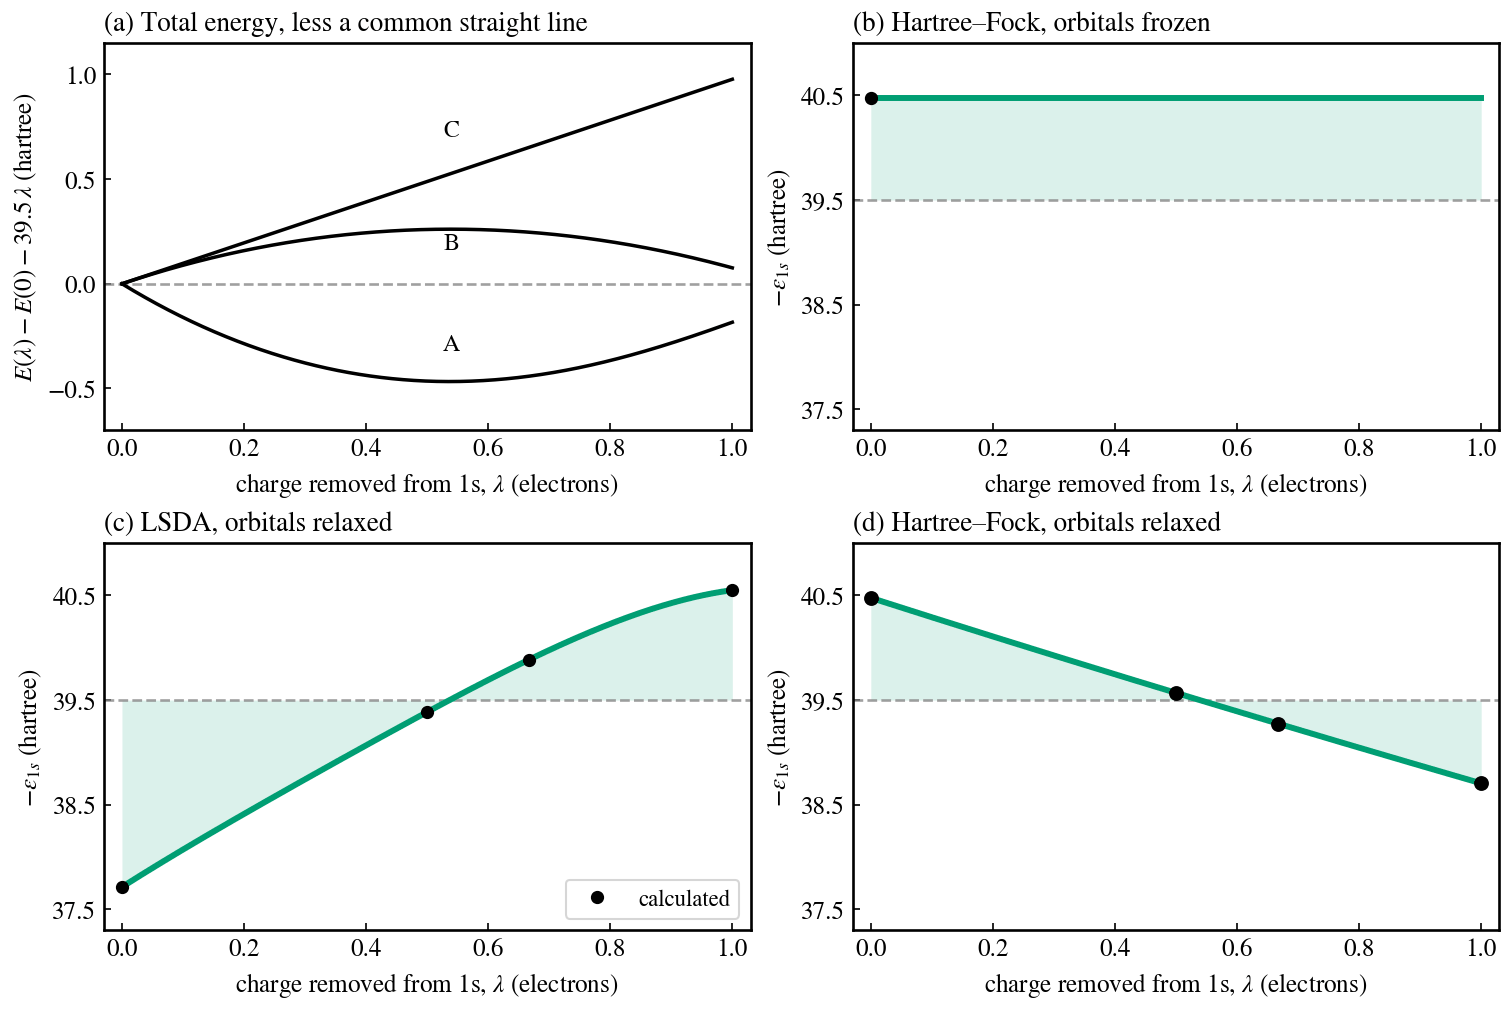

When a sodium atom loses a 1s electron, the ten electrons left behind pull in closer to the nucleus. How much energy does this rearrangement release? No axis shows it, but two points in panel (d) are enough for an estimate, and the right-hand edge of panel (a) tests it against a difference of total energies.

The curves come from nonrelativistic calculations on a free atom, in which charge $\lambda$ is drained gradually from one 1s spin orbital. The fractional charges are steps on a computational path, not states of a real atom. What makes the path useful is that minus the orbital energy, $-\varepsilon_{1s}$, is the slope of the total energy $E(\lambda)$. The area under a $-\varepsilon_{1s}$ curve, counted from zero energy, is therefore the cost of removing the whole electron.

**The estimate**

In Hartree–Fock theory, an electron in an orbital does not repel itself: its Coulomb and exchange self-interactions cancel. With the orbitals frozen, the slope therefore stays constant, as in panel (b). Letting them relax gives panel (d), which starts at the same height and then falls. The relaxation energy $R$ is the area between these two lines.

Read the two ends of the line in (d):

- at $\lambda=0$: $40.5\pm0.05$ hartree
- at $\lambda=1$: $38.7\pm0.05$ hartree

The drop is $1.8\pm0.1$ hartree, taking the worst case in which both reading errors add. Since the line in (d) is nearly straight, the area is a triangle of base 1 and height 1.8:

$$R\approx\tfrac12\,(1.8\pm0.1)=0.90\pm0.05\ \text{hartree}.$$

With 1 hartree = 27.2 eV, that is $24.5\pm1.4$ eV. The slight curvature of the line changes the area by less than the reading error.

**The test against total energies**

Panel (a) contains $R$ as a vertical distance. The frozen Hartree–Fock curve must be the one whose slope never changes. Its relaxed partner leaves the origin in the same direction, then bends below it, and has its maximum where the line in (d) crosses the dashed level. Find these two curves and measure the gap between them at the right-hand edge. The straight line subtracted from both does not affect the gap.

Each height can be read to about $0.02$ hartree, so the gap is good to about $\pm0.04$. It falls within the range found from panel (d).

Both routes start from the same orbital energy at $\lambda=0$, which sets the frozen line. They differ in what they use for the relaxed ion. The triangle takes its orbital energy at $\lambda=1$; the relaxed curve in (a) ends at a height fixed by the total energies of the atom and the ion, each calculated self-consistently. The two agree because the orbital energy gives the slope of the total energy, and that slope changes almost steadily.

**Half the charge, a quarter of the energy**

The triangle also shows how the relaxation energy builds up. Stop at $\lambda=0.5$, and both its base and its height are halved. The energy released so far is

$$\tfrac14\times0.90\approx0.23\ \text{hartree}.$$

In (a) this is the gap between the same two curves at $\lambda=0.5$. Between its ends, the relaxed curve there is drawn by adding up the area under the line in (d), so the gap shows the triangle's growing area as a distance. Relaxation grows nearly as the square of the missing charge: a larger hole both causes a stronger rearrangement and gains more from it. This is also why the two curves share a tangent at the origin, where the first trace of charge leaves before the orbitals have responded appreciably.

The triangle measures relaxation only because the frozen slope is constant. In panel (c), calculated with a local spin-density approximation (LSDA), the slope rises instead. There, the frozen slope need not be constant, so the change in orbital energy can mix relaxation with an imperfectly cancelled self-interaction. Separating them would take a frozen-orbital LSDA curve as well.